## Appendix: Truncation error of the modal stress series for a finite line

### Premises

A uniform line occupies $0\le x\le L$. The cathode is at $x=0$, so the electrons push atoms towards $+x$. Let $\sigma$ be the rise of the hydrostatic stress above a uniform initial value, with tension positive. A current density of magnitude $j$ is switched on at $t=0$. The temperature $T$, diffusivity $D$, effective modulus $B$, atomic volume $\Omega$, resistivity $\rho$ and magnitude $Z$ of the effective charge number are constant. Both ends block the atomic flux $J$, and no void is present. The flux and the mass balance are

$$J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad \frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x},\qquad G=\frac{eZ\rho j}{\Omega},$$

with $e$ the elementary charge. Define $\kappa=DB\Omega/(k_BT)$ and $t_0=L^2/(\pi^2\kappa)$. In the variables $\xi=x/L$, $\tau=t/t_0$ and $u=\sigma/(GL)$,

$$\frac{\partial u}{\partial\tau}=\frac{1}{\pi^2}\frac{\partial^2u}{\partial\xi^2},\qquad \left.\frac{\partial u}{\partial\xi}\right|_{\xi=0,1}=-1,\qquad u(\xi,0)=0. \tag{1}$$

The blocking ends keep the mean of $u$ at zero, so the steady state is $u=\tfrac12-\xi$.

### The one-mode model

The smallest time-dependent model adds one basis function to the steady state:

$$u_1=\tfrac12-\xi-a(\tau)\cos\pi\xi .$$

This satisfies both boundary conditions, and it solves the differential equation if $da/d\tau=-a$. A least-squares fit to the initial condition gives

$$a(0)=2\int_0^1\left(\tfrac12-\xi\right)\cos\pi\xi\,d\xi=\frac{4}{\pi^2}.$$

The scaled cathode stress of the model is therefore

$$s_1(\tau)=\frac12-\frac{4}{\pi^2}e^{-\tau}. \tag{2}$$

The solution of (1) starts from zero, so the initial error of the model is $s_1(0)=\tfrac12-4/\pi^2$, or 0.0947.

### The general statement

The mode $\cos n\pi\xi$ decays as $e^{-n^2\tau}$. Its coefficient in the expansion of $\tfrac12-\xi$ is $2[1-(-1)^n]/(n\pi)^2$, which vanishes for even $n$. With $n=2k+1$, the full cathode stress is

$$s(\tau)=\frac{\sigma(0,t)}{GL}=\frac12-\frac{4}{\pi^2}\sum_{k=0}^{\infty}\frac{e^{-(2k+1)^2\tau}}{(2k+1)^2}. \tag{3}$$

Let $s_N$ keep the first $N\ge1$ odd modes; $N=1$ reproduces (2). The error is

$$\varepsilon_N(\tau)=s_N-s=\frac{4}{\pi^2}\sum_{k=N}^{\infty}\frac{e^{-(2k+1)^2\tau}}{(2k+1)^2}.$$

Every term is positive and decreases with time. Truncation thus overestimates the cathode stress, and the error is largest at $\tau=0$, where it equals $s_N(0)$.

For $k\ge1$, the inequalities $4k(k+1)<(2k+1)^2<(2k+1)(2k+3)$ give

$$\frac12\left(\frac1{2k+1}-\frac1{2k+3}\right)<\frac1{(2k+1)^2}<\frac14\left(\frac1k-\frac1{k+1}\right).$$

Both outer expressions telescope when summed from $k=N$, so

$$\frac{1}{\pi^2(N+\frac12)}<\varepsilon_N(0)<\frac{1}{\pi^2N}. \tag{4}$$

No exponential in the tail exceeds the first. Hence, for all $t\ge0$, the error in the cathode stress obeys

$$0<GL\,\varepsilon_N(\tau)<\frac{GL}{\pi^2N}\,e^{-(2N+1)^2\tau}\le\frac{GL}{\pi^2N}. \tag{5}$$

By (4), $\pi^2N\varepsilon_N(0)\to1$ as $N\to\infty$, so no constant smaller than $1/\pi^2$ serves for all $N$. The one-mode error already reaches the fraction $\pi^2/2-4$ of the bound. With two modes the largest error is $\tfrac12-40/(9\pi^2)$.

| $N$ | Largest error $\varepsilon_N(0)$ | Bound $1/(\pi^2N)$ | Ratio |
|---|---|---|---|
| 1 | 0.09472 | 0.1013 | 0.9348 |
| 2 | 0.04968 | 0.05066 | 0.9807 |
| 10 | 0.01012 | 0.01013 | 0.9992 |

### A model aluminium line

Take a length of 50 µm and a current density of 10¹⁰ A/m² at 200 °C. The compiled room-temperature elastic constants of aluminium listed by Blaschke are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa. We assume that $B$ at the line temperature equals the bulk modulus they give, $(C_{11}+2C_{12})/3$ = 75.9 GPa. We further assume $D$ = 10⁻¹⁶ m²/s, $\Omega$ = 0.017 nm³, $\rho$ = 5 × 10⁻⁸ ohm m and $Z$ = 4. The following results belong to this model line.

The scales are $GL$ = 942 MPa and $t_0$ = 1.28 × 10⁴ s. In the table, the full stress at $\tau>0$ is summed over 40 odd modes, which by (5) leaves less than 7.7 × 10⁻²⁹ MPa. All stresses are in MPa.

| $\tau$ | Full, $GLs$ | One mode, $GLs_1$ | Error | Bound $GLe^{-9\tau}/\pi^2$ |
|---|---|---|---|---|
| 0 | 0 | 89.3 | 89.3 | 95.5 |
| 0.01 | 33.9 | 93.1 | 59.2 | 87.3 |
| 0.1 | 107.0 | 125.6 | 18.6 | 38.8 |
| 0.5 | 239.1 | 239.6 | 0.472 | 1.06 |

An error below $\delta$ at all times is guaranteed by $N\ge GL/(\pi^2\delta)$. For $\delta$ = 1 MPa, 96 odd modes suffice.

The cathode stress of the model line, with $GL$ = 942 MPa, is plotted against $\tau$ for the full series and for one and two modes. At early times the truncations level off at their largest errors, 89.3 and 46.8 MPa, while the full stress tends to zero. The full curve always lies between $GLs_1$ and the lower limit $GL(s_1-e^{-9\tau}/\pi^2)$ from (5), and this gap closes well before the stress nears its steady value $GL/2$.

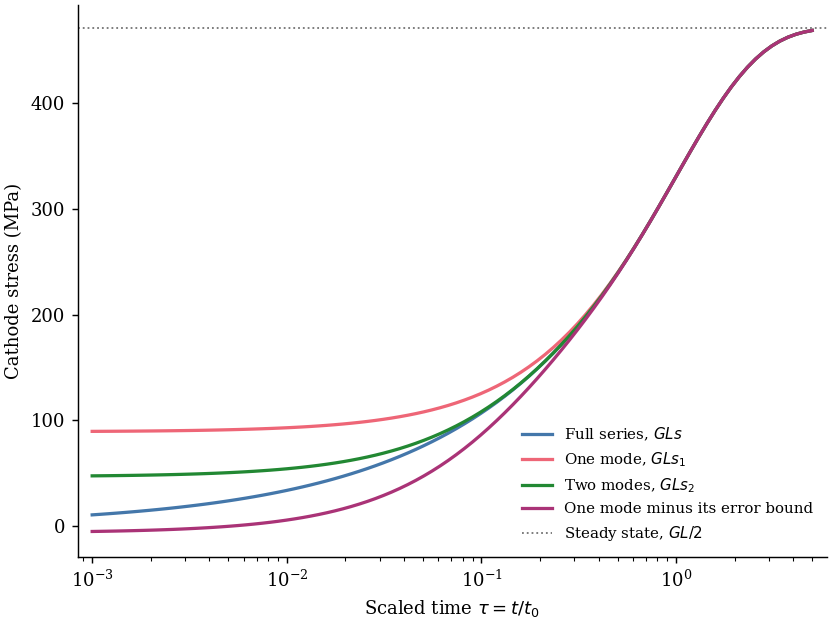

### Consequence for the time to a critical stress

Let a void nucleate when the cathode stress reaches $\sigma_c$, and suppose that $s_c=\sigma_c/(GL)$ lies between $s_1(0)$ and $\tfrac12$. The one-mode model reaches this level at

$$\tau_*=\ln\frac{4}{\pi^2(\frac12-s_c)}.$$

The full solution rises monotonically and lies below $s_1$, so it reaches $s_c$ at a later time $\tau_c$. Equation (5) then gives $s_1(\tau_c)-s_c<e^{-9\tau_*}/\pi^2$. Inserting (2) and $s_c=s_1(\tau_*)$ yields $4e^{-\tau_c}>4e^{-\tau_*}-e^{-9\tau_*}$, that is,

$$\tau_*<\tau_c<\tau_*-\ln\left(1-\tfrac14e^{-8\tau_*}\right). \tag{6}$$

For an assumed $\sigma_c$ = 200 MPa, the one-mode model and its error bound place the nucleation time between 4390 s and 4600 s. Solving $s(\tau_c)=s_c$ with the series (3) gives 4480 s.